# Bus capacitances from switching energies

**The premises.** A model global bus has $N$ parallel wires in a low-permittivity dielectric standing for SiCOH, with gaps twice the minimum spacing. Each wire has a linear capacitance $C_g$ to ground, end loads included, and $C_c$ to each nearest neighbour. At the start of a cycle the drivers simultaneously connect their wires, through resistances, to $0$ or to the supply voltage $V$. The wires settle within the cycle, and no driver passes current directly from rail to rail.

**Why no resistance appears.** Let the column of wire voltages change from $v$ to $v'=v+\Delta$, and let $\mathbf C$ be the symmetric capacitance matrix. The rails deliver the charges $\mathbf C\Delta$ at the voltages $v'$ and so do the work $v'^{T}\mathbf C\Delta$. Subtracting the rise of the stored energy $\tfrac12v^T\mathbf Cv$ leaves the heat

$$Q=\tfrac12\Delta^T\mathbf C\Delta=\frac{C_g}{2}\sum_{i=1}^{N}\Delta_i^2+\frac{C_c}{2}\sum_{i=1}^{N-1}(\Delta_i-\Delta_{i+1})^2.\tag{1}$$

The stored energy is bounded, so over many cycles the mean work of the supply equals the mean heat. A supply reading therefore measures dissipation.

**Where the quarter comes from.** Take equiprobable bits, independent between wires and between cycles. Then $\Delta_i$ is $0$, $+V$ or $-V$ with probabilities $1/2$, $1/4$, $1/4$. Hence $\langle\Delta_i^2\rangle=V^2/2$, $\langle\Delta_i\Delta_{i+1}\rangle=0$ and $\langle(\Delta_i-\Delta_{i+1})^2\rangle=V^2$. By (1), each ground capacitance accounts for $C_gV^2/4$ on average and each gap for $C_cV^2/2$. There are $1-1/N$ gaps per wire. In the wide-bus limit $N\to\infty$, used from here on, the mean dissipation per wire per cycle is

$$\bar E=\tfrac14(C_g+2C_c)V^2.\tag{2}$$

**What random data cannot separate.** Equation (2) contains the two capacitances in a single combination. Assume also that the supply feeds a pattern-independent background $E_0$ per wire per cycle. Three unknowns need three readings, so add two patterns in which every wire toggles in every cycle. With all wires in phase (P), $\Delta_i-\Delta_{i+1}=0$. With neighbours in antiphase (A), its magnitude is twice the supply voltage. Equation (1) gives these two entries of the table, and (2) gives the random one (R).

The readings are made up for this exercise. They are supply energies per wire per cycle at $V$ = 0.90 V, with independent standard errors $\sigma$ = 1 fJ.

| Pattern | Model | Reading (fJ) |
|---|---|---|
| In phase | $E_P=E_0+C_gV^2/2$ | 77 |
| Antiphase | $E_A=E_0+(C_g+4C_c)V^2/2$ | 155 |
| Random | $E_R=E_0+(C_g+2C_c)V^2/4$ | 64 |

The task is to find $C_g$, $C_c$, $E_0$ and $\bar E$.

**The inversion.** The difference $E_A-E_P$ isolates the coupling. The sum is $E_P+E_A=2E_0+4\bar E$, and combining it with $E_R=E_0+\bar E$ separates background from switching. Inserting $E_0$ into $E_P$ then gives $C_g$:

$$C_c=\frac{1}{2}\frac{E_A-E_P}{V^2},\qquad C_g=\frac{3E_P+E_A-4E_R}{V^2},$$

$$E_0=2E_R-\frac{E_P+E_A}{2},\qquad \bar E=\frac{E_P+E_A}{2}-E_R.\tag{3}$$

**How the errors carry through.** At fixed $V$, each result in (3) is linear in the readings. For independent errors, a combination $\sum_k a_kE_k$ has variance $\sigma^2\sum_k a_k^2$, and its covariance with $\sum_k b_kE_k$ is $\sigma^2\sum_k a_kb_k$. Thus

$$\sigma_{C_g}=\frac{\sqrt{26}\,\sigma}{V^2},\quad \sigma_{C_c}=\frac{\sigma}{V^2\sqrt{2}},\quad \sigma_{E_0}=\frac{3\sigma}{\sqrt2},\quad \sigma_{\bar E}=\sqrt{\frac32}\,\sigma.$$

The capacitances share readings and have covariance $-\sigma^2/V^4$. It must be kept when they are put back into (2): the variance of $\bar E$ is $(26+2-4)\sigma^2/16=3\sigma^2/2$, as found directly.

Let the voltage have an independent standard error $\sigma_V$ = 0.01 V. Both capacitances scale as $V^{-2}$, so to first order each acquires a relative error $2\sigma_V/V$, to be added in quadrature. The inferred energies contain no $V$ and are unaffected.

| Quantity | Value | Error from readings | Error including $\sigma_V$ |
|---|---|---|---|
| $C_g$ (fF) | 160.5 | 6.3 | 7.2 |
| $C_c$ (fF) | 48.1 | 0.9 | 1.4 |
| $E_0$ (fJ) | 12.0 | 2.1 | 2.1 |
| $\bar E$ (fJ) | 52.0 | 1.2 | 1.2 |

These values belong to the model bus. Equating the raw reading $E_R$ with (2) would overestimate $C_g+2C_c$ by the fraction $E_0/\bar E$, here 23%.

Each reading alone allows a whole line of pairs $(C_c, C_g)$, drawn here at $V$ = 0.90 V. The three lines share a point only for the background $E_0$ = 12.0 fJ given by (3), and they then meet at $C_c$ = 48.1 fF and $C_g$ = 160.5 fF. Ignoring the background shifts the line for random data upward by $4E_0/V^2$, so that it misses this point.

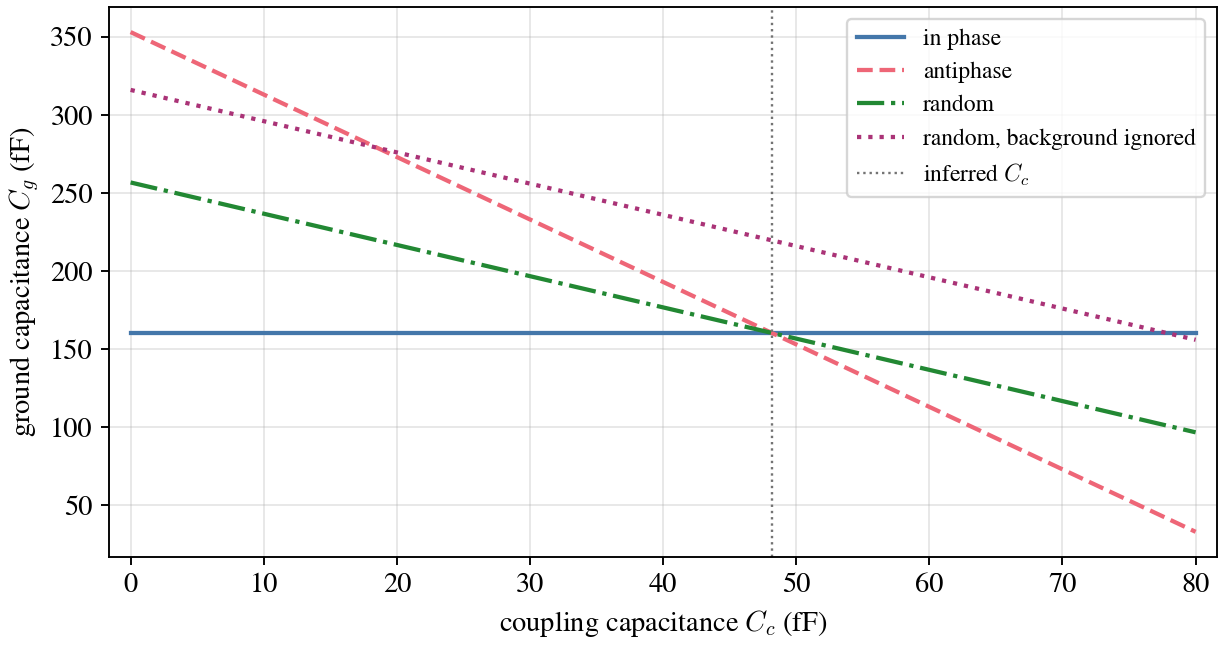

**What "simultaneous" is needed for.** Suppose the even wires switch and settle before the odd ones move. Applying (1) to each stage gives $C_c(\Delta_i^2+\Delta_{i+1}^2)/2$ per gap, without the cross term $-C_c\Delta_i\Delta_{i+1}$. That term averages to zero for random data, so (2) survives. Patterns P and A, however, then both dissipate $(C_g+2C_c)V^2/2$, and their difference no longer measures $C_c$. The inversion (3) rests on simultaneity.

**What double spacing saves.** Assume that the coupling varies inversely with the gap while $C_g$ stays fixed. At minimum spacing the coupling would be $2C_c$, and (2) would give 71.5 fJ. The fraction of this switching energy saved by doubling the gap is

$$f=\frac{2C_c}{C_g+4C_c}=\frac{E_A-E_P}{D},\qquad D=E_P+3E_A-4E_R.$$

The voltage has cancelled. The derivatives of $f$ with respect to $E_P$, $E_A$ and $E_R$ are $-(1+f)/D$, $(1-3f)/D$ and $4f/D$. Summing their squares gives, to first order,

$$\sigma_f=\frac{\sigma}{D}\sqrt{2-4f+26f^2}.$$

Under the assumed spacing law the model bus saves (27.3 ± 0.6)%. The saving stays below one half for any $C_g>0$, because doubling the gap halves the coupling term of (2) and leaves the ground term unchanged.